\section*{Four-point probe on a layer of finite thickness: solution}

\textbf{Question.} A uniform conducting layer of thickness $t$ lies on an insulating base. Four point contacts with equal spacing $s$ stand in a line on its upper face. A current $I$ enters at the first contact and leaves at the fourth, and $V$ is the potential of the second contact minus that of the third. Derive $V/I$ for every ratio $s/t$, show how the result approaches the thin-sheet law, and evaluate the resistivity and sheet resistance of a SiC epitaxial slab from a given reading.

\subsection*{1. Premises and conventions}

The layer occupies $0\le z\le t$ and is laterally infinite. Its resistivity $\rho$ is uniform and isotropic. The current is steady, and the voltage contacts draw none. No current crosses either face except at the two current contacts. The contacts $A,B,C,D$ lie at $x=0,s,2s,3s$ with $y=z=0$.

Ohm's law $\mathbf J=-\nabla\phi/\rho$ and charge conservation $\nabla\cdot\mathbf J=0$ give
\begin{equation}
\nabla^2\phi=0\quad(0<z<t),\qquad
\frac{\partial\phi}{\partial z}=0\quad(z=0,\ z=t),
\label{eq:problem}
\end{equation}
where the condition on the upper face excludes $A$ and $D$. A point contact is defined by its singularity. If $R$ is the distance from $A$, then $\phi-\rho I/(2\pi R)$ stays bounded near $A$. Near $D$ the same holds with $-I$ in place of $I$. The strength is the right one, because the current through a small hemisphere about $A$ is
\begin{equation}
\frac1\rho\,\frac{\rho I}{2\pi R^2}\,2\pi R^2=I .
\end{equation}
Finally, $\phi$ is bounded away from the current contacts.

These conditions fix $\phi$ up to a constant. The difference $w$ of two solutions is bounded and harmonic in the layer, and its normal derivative vanishes on both faces. Repeated even reflection in the faces extends $w$ to a bounded harmonic function in all space, with possible exceptions at isolated points. A bounded harmonic function has removable singularities at such points, and by Liouville's theorem it is then constant. The constant cancels in $V$.

\subsection*{2. Solution by images}

Place images of each current contact at the heights $2nt$, with $n$ any integer, and define
\begin{equation}
R_n^A=\sqrt{x^2+y^2+(z-2nt)^2},\qquad
R_n^D=\sqrt{(x-3s)^2+y^2+(z-2nt)^2}.
\end{equation}
The proposed potential is
\begin{equation}
\phi=\frac{\rho I}{2\pi}\sum_{n=-\infty}^{\infty}
\left(\frac1{R_n^A}-\frac1{R_n^D}\right).
\label{eq:images}
\end{equation}

\textbf{Convergence and boundedness.} The triangle inequality gives $|R_n^D-R_n^A|\le 3s$, so
\begin{equation}
\left|\frac1{R_n^A}-\frac1{R_n^D}\right|
\le\frac{3s}{R_n^AR_n^D}
\le\frac{3s}{2}\left[\frac1{(R_n^A)^2}+\frac1{(R_n^D)^2}\right].
\end{equation}
Inside the layer and for $n\ne0$, both distances are at least $(2|n|-1)t$. Since $\sum_{n\ge1}(2n-1)^{-2}=\pi^2/8$,
\begin{equation}
\sum_{n\ne0}\left|\frac1{R_n^A}-\frac1{R_n^D}\right|
\le\frac{3\pi^2s}{4t^2}.
\end{equation}
The terms with $n\neq0$ therefore converge uniformly in the layer to a bounded function. The term $n=0$ supplies the two required singularities and is bounded away from them. On any bounded region of space the same estimate applies once finitely many terms are set aside. The sum is thus harmonic everywhere except at the contacts and their images.

\textbf{Insulating faces.} The replacement $z\to-z$ together with $n\to-n$ leaves the sum unchanged, so $\phi$ is even about $z=0$. The replacement $z\to2t-z$ together with $n\to1-n$ also leaves it unchanged, so $\phi$ is even about $z=t$. The normal derivative vanishes on both faces, and (\ref{eq:images}) is the solution.

\subsection*{3. Voltage between the inner contacts}

Contact $B$ is at distance $s$ from $A$ and $2s$ from $D$. For $C$ the distances are exchanged, so $\phi_C=-\phi_B$ and $V=2\phi_B$. With
\begin{equation}
h(z)=\frac1{\sqrt{s^2+z^2}}-\frac1{\sqrt{4s^2+z^2}},
\end{equation}
this gives
\begin{equation}
\frac VI=\frac{\rho}{\pi}\sum_{n=-\infty}^{\infty}h(2nt).
\label{eq:imageV}
\end{equation}

The function $h$ is positive. The derivative of $(X+z^2)^{-1/2}$ with respect to $X$ has magnitude at most $1/(2|z|^3)$ for $X\ge0$. Integration from $X=s^2$ to $X=4s^2$ yields
\begin{equation}
0<h(z)\le\frac{3s^2}{2|z|^3}.
\label{eq:hbound}
\end{equation}
Hence $h$ is integrable.

\subsection*{4. Fourier transform of $h$}

Let
\begin{equation}
H(k)=\int_{-\infty}^{\infty}h(z)\cos(kz)\,dz,\qquad k\ge0.
\end{equation}
The Gaussian integral $\int_0^\infty e^{-c^2v^2}dv=\sqrt\pi/(2c)$, for $c>0$, gives
\begin{equation}
h(z)=\frac2{\sqrt\pi}\int_0^\infty
\left(e^{-s^2v^2}-e^{-4s^2v^2}\right)e^{-z^2v^2}\,dv .
\end{equation}
The integrand is positive and $h$ is integrable, so Fubini's theorem permits the $z$ integration to be done first. For $v>0$,
\begin{equation}
\int_{-\infty}^{\infty}e^{-z^2v^2}\cos(kz)\,dz
=\frac{\sqrt\pi}{v}e^{-k^2/(4v^2)},
\end{equation}
and therefore
\begin{equation}
H(k)=2\int_0^\infty\frac{dv}{v}
\left(e^{-s^2v^2}-e^{-4s^2v^2}\right)e^{-k^2/(4v^2)} .
\label{eq:Hv}
\end{equation}

\textbf{Case $k=0$.} Put $w=v^2$, so that $dv/v=dw/(2w)$. Frullani's integral gives
\begin{equation}
H(0)=\int_0^\infty\frac{e^{-s^2w}-e^{-4s^2w}}w\,dw
=\ln\frac{4s^2}{s^2}=2\ln2 .
\label{eq:Hzero}
\end{equation}

\textbf{Case $k>0$.} The two parts of (\ref{eq:Hv}) now converge separately. In the part with $e^{-a^2v^2}$, where $a=s$ or $a=2s$, put $v=\sqrt{k/(2a)}\,e^{y/2}$. Then $dv/v=dy/2$ and
\begin{equation}
a^2v^2+\frac{k^2}{4v^2}=\frac{ak}{2}\left(e^y+e^{-y}\right)=ak\cosh y .
\end{equation}
The modified Bessel function of order zero is
\begin{equation}
K_0(x)=\int_0^\infty e^{-x\cosh y}\,dy,\qquad x>0.
\label{eq:Kdef}
\end{equation}
Each part is thus $\int_{-\infty}^{\infty}e^{-ak\cosh y}dy=2K_0(ak)$, and
\begin{equation}
H(k)=2\left[K_0(ks)-K_0(2ks)\right],\qquad k>0 .
\label{eq:Hk}
\end{equation}

\textbf{Bound on $K_0$.} Since $\cosh y\ge1+y^2/2$, equation (\ref{eq:Kdef}) implies
\begin{equation}
0<K_0(x)\le e^{-x}\int_0^\infty e^{-xy^2/2}dy
=\sqrt{\frac{\pi}{2x}}\;e^{-x}.
\label{eq:Kbound}
\end{equation}

\subsection*{5. Poisson summation}

Set $g(u)=h(2tu)$. With $z=2tu$, its Fourier transform is
\begin{equation}
\hat g(\xi)=\int_{-\infty}^{\infty}g(u)e^{-2\pi i\xi u}du
=\frac1{2t}\,H\!\left(\frac{\pi|\xi|}{t}\right),
\end{equation}
because $g$ is even. The function $g$ is continuous and falls at least as fast as $|u|^{-3}$ by (\ref{eq:hbound}). Its transform is bounded because $g$ is integrable, and it decays exponentially at large $|\xi|$ by (\ref{eq:Hk}) and (\ref{eq:Kbound}). These properties satisfy the conditions of Poisson's summation formula, $\sum_n g(n)=\sum_m\hat g(m)$. The terms $m$ and $-m$ are equal, so
\begin{equation}
\sum_{n=-\infty}^{\infty}h(2nt)
=\frac1{2t}\left[H(0)+2\sum_{m=1}^{\infty}H\!\left(\frac{\pi m}{t}\right)\right].
\end{equation}
Insertion of (\ref{eq:Hzero}) and (\ref{eq:Hk}), followed by (\ref{eq:imageV}), gives the required result:
\begin{equation}
\boxed{\;
\frac VI=\frac{\rho}{\pi t}\left\{\ln2+2\sum_{m=1}^{\infty}
\left[K_0\!\left(\frac{\pi ms}{t}\right)
-K_0\!\left(\frac{2\pi ms}{t}\right)\right]\right\}
\;}
\label{eq:result}
\end{equation}
It holds for every $s/t>0$ under the premises of part 1.

\subsection*{6. Thin and thick layers}

Write $q=s/t$ and
\begin{equation}
S(q)=\sum_{m=1}^{\infty}\left[K_0(\pi mq)-K_0(2\pi mq)\right].
\end{equation}
By (\ref{eq:Kdef}), $K_0$ decreases strictly, so every term of $S$ is positive. Dropping the subtracted terms and applying (\ref{eq:Kbound}) gives
\begin{equation}
0<2S(q)<\sum_{m=1}^{\infty}\sqrt{\frac2{mq}}\,e^{-\pi mq}
\le\sqrt{\frac2q}\;\frac{e^{-\pi q}}{1-e^{-\pi q}} .
\label{eq:Sbound}
\end{equation}
The last step replaces $1/\sqrt m$ by 1 and sums a geometric series. As $q\to\infty$ the departure from the thin-sheet law $V/I=\rho\ln2/(\pi t)$ vanishes exponentially.

The leading form follows from (\ref{eq:Kdef}) with $y=\eta/\sqrt x$:
\begin{equation}
\sqrt x\,e^xK_0(x)=\int_0^\infty
e^{-x[\cosh(\eta/\sqrt x)-1]}d\eta .
\end{equation}
The integrand is at most $e^{-\eta^2/2}$ and tends to $e^{-\eta^2/2}$ as $x\to\infty$. Dominated convergence gives $\sqrt x\,e^xK_0(x)\to\sqrt{\pi/2}$. Since $2S\ge2[K_0(\pi q)-K_0(2\pi q)]$, this lower bound and the upper bound (\ref{eq:Sbound}) together yield
\begin{equation}
2S(q)\sim\sqrt{\frac{2t}{s}}\;e^{-\pi s/t}\qquad(s/t\to\infty).
\end{equation}

For a thick layer, separate the term $n=0$ of (\ref{eq:imageV}), for which $h(0)=1/(2s)$. The bound (\ref{eq:hbound}) applied to the other terms gives
\begin{equation}
0<\frac VI-\frac{\rho}{2\pi s}
\le\frac{3\zeta(3)}{8\pi}\,\frac{\rho s^2}{t^3},
\qquad \zeta(3)=\sum_{n=1}^{\infty}\frac1{n^3}.
\end{equation}
At fixed $s$, the limit $t\to\infty$ is therefore the half-space law $V/I=\rho/(2\pi s)$.

The dimensionless resistance $\pi tV/(\rho I)$ is plotted against $s/t$ together with its two limiting laws; in this form it depends on no other parameter. The full result lies above both limits, following the half-space law at small $s/t$ and levelling off at the thin-sheet value $\ln2$ at large $s/t$. The limiting laws cross at $s/t=1/(2\ln2)=0.72$, where neither is accurate.

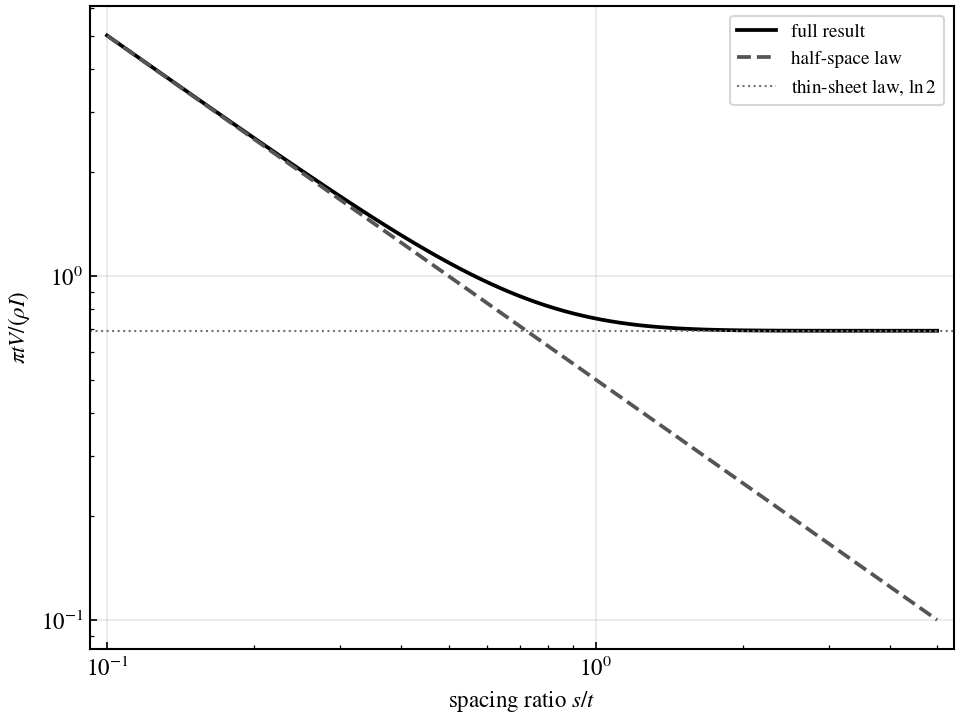

\subsection*{7. Numerical illustration}

A SiC epitaxial slab on an insulating base is treated under the premises of part 1. The given data are $t=350$ micrometres, $s=0.5$ mm, $I=1$ mA and $V=2$ mV. Solving (\ref{eq:result}) for the resistivity gives
\begin{equation}
\rho=\frac{\pi t}{\ln2}\,\frac VI\,F,\qquad
F=\frac{\ln2}{\ln2+2S(s/t)} .
\end{equation}

The spacing ratio is $s/t=1.429$. Three terms of the series give $2S=0.01297$ and $F=0.9816$. The omitted terms are positive. By the argument of (\ref{eq:Sbound}), started at $m=4$, their contribution to $2S$ is less than
\begin{equation}
\sqrt{\frac{2}{4q}}\;\frac{e^{-4\pi q}}{1-e^{-\pi q}},
\end{equation}
which is 14 parts per billion of $\ln2$.

The thin-sheet law alone would give $\rho_0=(\pi t/\ln2)(V/I)=0.3173\ \Omega\,\mathrm{cm}$. The corrected resistivity and sheet resistance are
\begin{equation}
\rho=F\rho_0=0.3114\ \Omega\,\mathrm{cm},\qquad
R_{\mathrm s}=\frac{\rho}{t}=8.898\ \Omega\ \text{per square}.
\end{equation}
For this geometry the thin-sheet law overestimates both quantities by $2S/\ln2$, which is 1.87 percent.